Dear colleague,

In the Born approximation, a silicon dioxide cap on hafnium oxide on silicon can share its whole reflectivity curve with a second profile of positive densities. With the model densities used below, reversing the two oxides leaves one positive profile. The limits of the two-slab problem show why.

Take N slabs of equal thickness d on a thick substrate, with vacuum above, sharp interfaces and real scattering-length densities ρ₁ … ρ_N. Depth z increases into the sample, and q = 4π sin θ/λ, with θ measured from the surface. With ρ₀ = 0, ρ_{N+1} = ρs > 0 and steps a_j = (ρ_{j+1} − ρ_j)/ρs, the Born approximation gives

R = (16π²ρs²/q⁴) |P(x)|², P(x) = Σ a_j xʲ, x = exp(iqd).

Suppose that d and ρs are known, that R is known in absolute units on an interval of q, and that a₀ and a_N are nonzero. Since P(1) = 1, the polynomial factorises as

P(x) = Π (1 + s_k x)/(1 + s_k), with zeros −1/s_k.

Replace one factor by (s_k* + x)/(1 + s_k*). On |x| = 1 its modulus is unchanged, and at x = 1 it still equals 1. The zero has been reflected through the unit circle, and neither R nor the substrate density has changed. A real zero may be flipped alone; a complex pair is flipped together, so that the densities stay real.

There are no other solutions. The data fix the polynomial x^N P(x)P(1/x), whose 2N zeros form reciprocal pairs. A rival P takes one zero from each pair, and P(1) = 1 fixes its factor. At most 2^N profiles fit.

DIMENSIONLESS FORM

For two slabs write u = ρ₁/ρs, v = ρ₂/ρs, φ = qd and β = 4πρs d². Then

R = β² F(φ)/φ⁴,
F = u² + Δ² + (1 − v)² + 2Δ(1 − Δ) cos φ + 2u(1 − v) cos 2φ, Δ = v − u.

Thickness and substrate density set the scales; u and v set the shape. The data fix Δ(1 − Δ) and u(1 − v), so a rival has either the same middle step Δ or the step 1 − Δ. Solving for the outer steps gives four candidates (top, bottom):

(1) (u, v)
(2) (1 − v, 1 − u)
(3) ((Q + Δ)/2, 1 + (Q − Δ)/2)
(4) ((Δ − Q)/2, 1 − (Δ + Q)/2)

Here Q² = (u + v)² − 4u, and (3) and (4) need Q² ≥ 0.

WHERE THE COUNT CHANGES

Require positive densities, with u and v themselves positive.

• v > 1: here Q > |Δ|, so (3) is positive, while (2) and (4) have negative top slabs. Two profiles fit. They merge at v = u + 1/2, where P has a zero at x = −1, on the unit circle.
• v < 1 < u: (2) has a negative bottom slab; (3) and (4), if real, have negative top slabs. One profile fits.
• u < 1 and v < 1: (2) is positive as well. If also u < v and (u + v)² ≥ 4u, then (3) and (4) join it, giving up to four profiles.

LIMITS OF THE TWIN, v > 1

Call candidate (3) the twin (u′, v′). Its expansion parameter is η = 4u/(u + v)², since Q = (u + v)√(1 − η). To second order in η,

u′ ≈ v − u/(u + v) − u²/(u + v)³,
v′ ≈ 1 + u − u/(u + v) − u²/(u + v)³.

At fixed v, η peaks at u = v with the value 1/v. This is the crossover between a light and a heavy cap. The limits on either side, and for a heavy bottom slab, are:

• u → 0: u′ ≈ v − u/v, v′ ≈ 1 + u(1 − 1/v). The dense slab moves up by d.
• u → ∞: u′ ≈ (v − 1)(1 + 1/u), v′ ≈ u + (v − 1)/u. The heavy slab moves down by d.
• v → ∞: u′ ≈ v − u/v, v′ ≈ 1 + u − u/v. The dense slab moves to the top, and the cap's density adds to the substrate's below it.

Near v = 1 with a dense top slab, put ε = v − 1 and u > 1:

u′ ≈ uε/(u − 1) − uε²/(u − 1)³.

The sign of ε decides whether the twin is positive. The two terms become equal in size at |ε| = (u − 1)². At u = 1 the linear law gives way to u′ ≈ √ε + ε/2 for small positive ε.

NUMBERS FOR THE OXIDE STACK

I use a model stack with assumed density ratios to silicon of 0.95 for silicon dioxide and 3.2 for hafnium oxide. The results below are the model's.

Silicon dioxide on top: (u, v) = (0.95, 3.2). The twin is (2.957, 1.707), a dense slab above one of intermediate density. The second-order expansion gives (2.958, 1.708). The negative zero of P moves from −0.321 to −3.11, its reciprocal; the positive zero stays.

Hafnium oxide on top: (u, v) = (3.2, 0.95). Candidate (3) becomes (−0.0735, 3.18). Positivity rejects it because of its top slab, by a margin of 0.0735 ρs. A fit that tolerates a top density this far below zero readmits it.

SMALL AND LARGE φ

For φ → 0,

F ≈ 1 − Mφ², M = Δ(1 − Δ) + 4u(1 − v).

The correction reaches the size of the leading term at φc = |M|^(−1/2), which is 0.299 for the silicon dioxide cap. At large φ, F does not settle: it repeats with period 2π about the mean u² + Δ² + (1 − v)², here 10.8. The twins share both M and this mean.

Refraction limits the small-φ regime. In a slab of relative density n, the phase φ becomes √(φ² − 4βn) ≈ φ − 2βn/φ, so the stack's phase shifts by 2β(u + v)/φ. With an assumed silicon electron density of 700 nm⁻³, multiplied by the classical electron radius to give ρs, and d = 2 nm, β is 0.0992. At φc the first-order shift would be 2.75 rad, so the Born premise of a small shift fails there. The shift at φc falls to 1 rad at

d = [φc/(8πρs(u + v))]^(1/2) = 1.21 nm.

HOW REFRACTION SEPARATES THE TWINS

Let n_j = 0, u, v, 1 from vacuum to substrate, and k_j = √(φ² − 4βn_j). For s polarisation each interface reflects with amplitude

4β a_j/(k_j + k_{j+1})² ≈ (β a_j/φ²)[1 + (2β/φ²)(n_j + n_{j+1})].

Multiple reflections add relative corrections of order β². At φ = π the Born terms are real, so the first-order phase shifts are imaginary corrections and drop out of |r|² at that order. Using a_j(n_j + n_{j+1}) = n_{j+1}² − n_j², one finds

R(π) ≈ (β²E²/π⁴)[1 + (4β/π²)C],
E = 1 + 2u − 2v, C = (1 + 2u² − 2v²)/E, E ≠ 0.

The twin has −E in place of E, hence the same Born value, but a different C. Therefore

ln(R/R′) ≈ (4β/π²)(C − C′),

which grows as ρs d² at fixed φ.

For the silicon dioxide cap at q = π/d = 1.57 nm⁻¹, this gives 0.0576. The full recursion, with refraction and multiple reflections, gives R = 0.00152 and R′ = 0.00145, so ln(R/R′) = 0.0489. For a relative reading error of 2 percent, the first-order difference equals the error at

d = [π·error/(16ρs(C − C′))]^(1/2) = 1.18 nm.

In this model your 2 nm slabs lie above that thickness. A reading at q = π/d with this error can therefore resolve the twins, provided the data are fitted with the full recursion: the Born formula gives both profiles the same reflectivity.

How thick must the slabs be before refraction separates the twins by more than the reading error? The plot shows ln(R/R′) at q = π/d against d for the silicon dioxide cap, with (u, v) = (0.95, 3.2), a silicon electron density of 700 nm⁻³ and a reading error of 2 percent held fixed. The full recursion crosses the error slightly above the first-order estimate of 1.18 nm, and for thicker slabs it falls increasingly below the first-order curve while still rising.

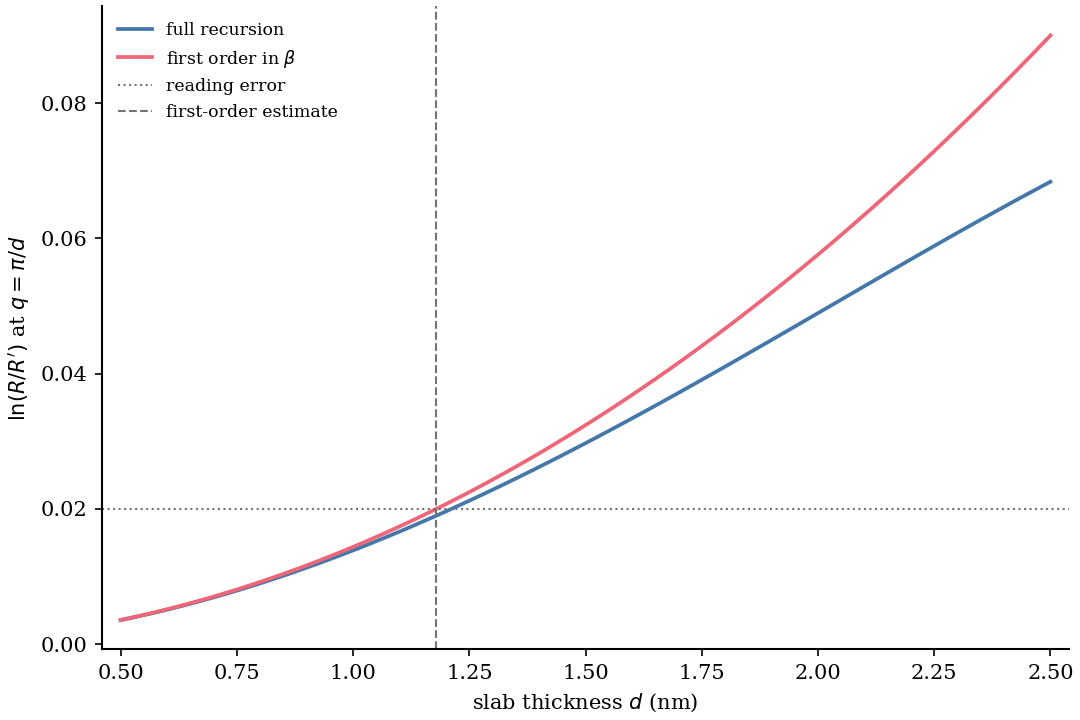

